Rumer and Kotani spin bases: triplets of a model vacancy

Conventions

Model a semiconductor vacancy as N orthonormal dangling-bond orbitals, each holding one electron. A product of spins α and β stands for the determinant with the orbitals in numerical order. States have total spin S and projection M = S.

A branching path is a string of N steps, U or D, which raise or lower by one the height h, twice the spin of the electrons coupled so far. It starts at 0, keeps h ≥ 0 and ends at 2S. Each path labels two normalised functions.

The Kotani (genealogical) function K couples the electrons in turn, with Condon–Shortley phases; these functions form an orthonormal basis. Let |s,m⟩ be the multiplet before a step, with s = h/2. Then U gives |s,s⟩α, and D gives

[√h |s,s⟩β − |s,s−1⟩α]/√(h+1).   (1)

The Rumer function R joins each D, at site j, to the nearest preceding unpaired U, at site i, in the singlet [α(i)β(j) − β(i)α(j)]/√2. The remaining sites carry α.

Four electrons

The smallest triplet space with several paths has N = 4. Its paths are UDUU, UUDU and UUUD, numbered n = 1, 2, 3 from lowest to highest. Path n steps down from h = n. With |j⟩ denoting β on site j and α elsewhere, the definitions give

R(n) = (|n+1⟩ − |n⟩)/√2,
K(n) = (n|n+1⟩ − |1⟩ − … − |n⟩)/√(n(n+1)).

Taking scalar products,

R(1) = K(1),
R(2) = −(1/2) K(1) + (√3/2) K(2),
R(3) = −(1/√3) K(2) + √(2/3) K(3).

No higher path appears. Removing the K(1) component from R(2) and normalising leaves K(2); removing the K(2) component from R(3) likewise leaves K(3). The diagonal coefficients are 1, 0.866 and 0.816, with squares 1, 3/4 and 2/3.

Any number of electrons

Cut R(p) after site k, where path p has height h. Apart from h open spins, the first k electrons form singlets among themselves, so their spin is at most h/2. Hence R(p) contains only those K(q) whose path q lies everywhere on or below p.

For the diagonal coefficient, note that K(p) selects at each cut the largest spin of the open electrons, their symmetric part. By rotational invariance, each step's factor can be evaluated with α on the sites it leaves open. A U step therefore contributes 1. A D step pairs the last open spin with the new one; projecting the h previously open spins onto their symmetric part gives

[|s,s⟩β − |s,s−1⟩α/√h]/√2.

Its overlap with (1) is +√((h+1)/(2h)). Multiplying the steps,

⟨K(p)|R(p)⟩² = ∏ (h+1)/(2h),   (2)

over all D steps, with h taken before the step. For h = 1, 2, 3 the factors reproduce the four-electron squares.

The factor (h+1)/(2h) that one D step contributes to ⟨K(p)|R(p)⟩² is plotted against the height h before the step, with the four-electron squares as points; only integer h occurs in a path. It falls from 1 at h = 1 towards 1/2, so a step down from a greater height reduces the squared overlap more, but always by less than half.

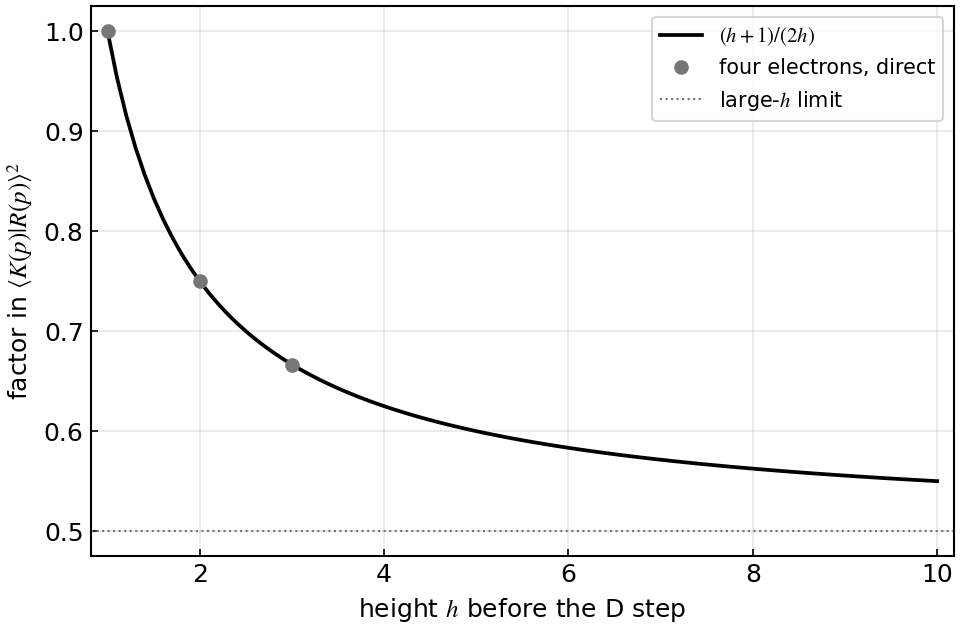

Now order the paths alphabetically, D before U. A path lying below another comes first, so the transformation is triangular with a positive diagonal. The first n Rumer functions thus span the same space as the first n Kotani functions, and Schmidt orthogonalisation in this order yields the Kotani basis, signs included.

Six electrons

A model divacancy with N = 6 has nine triplets. The last column gives ⟨K(p)|R(p)⟩² computed directly from the spin products.

Path      Singlets    Equation (2)          Direct
UDUDUU    (12)(34)    1 × 1 = 1.0000        1.0000
UDUUDU    (12)(45)    1 × 3/4 = 0.7500      0.7500
UDUUUD    (12)(56)    1 × 2/3 = 0.6667      0.6667
UUDDUU    (23)(14)    3/4 × 1 = 0.7500      0.7500
UUDUDU    (23)(45)    3/4 × 3/4 = 0.5625    0.5625
UUDUUD    (23)(56)    3/4 × 2/3 = 0.5000    0.5000
UUUDDU    (34)(25)    2/3 × 3/4 = 0.5000    0.5000
UUUDUD    (34)(56)    2/3 × 2/3 = 0.4444    0.4444
UUUUDD    (45)(36)    5/8 × 2/3 = 0.4167    0.4167

Crossing paths force further zeros within the triangle. UDUUUD precedes UUDDUU but lies above it after site 4, so K(UDUUUD) is absent from R(UUDDUU).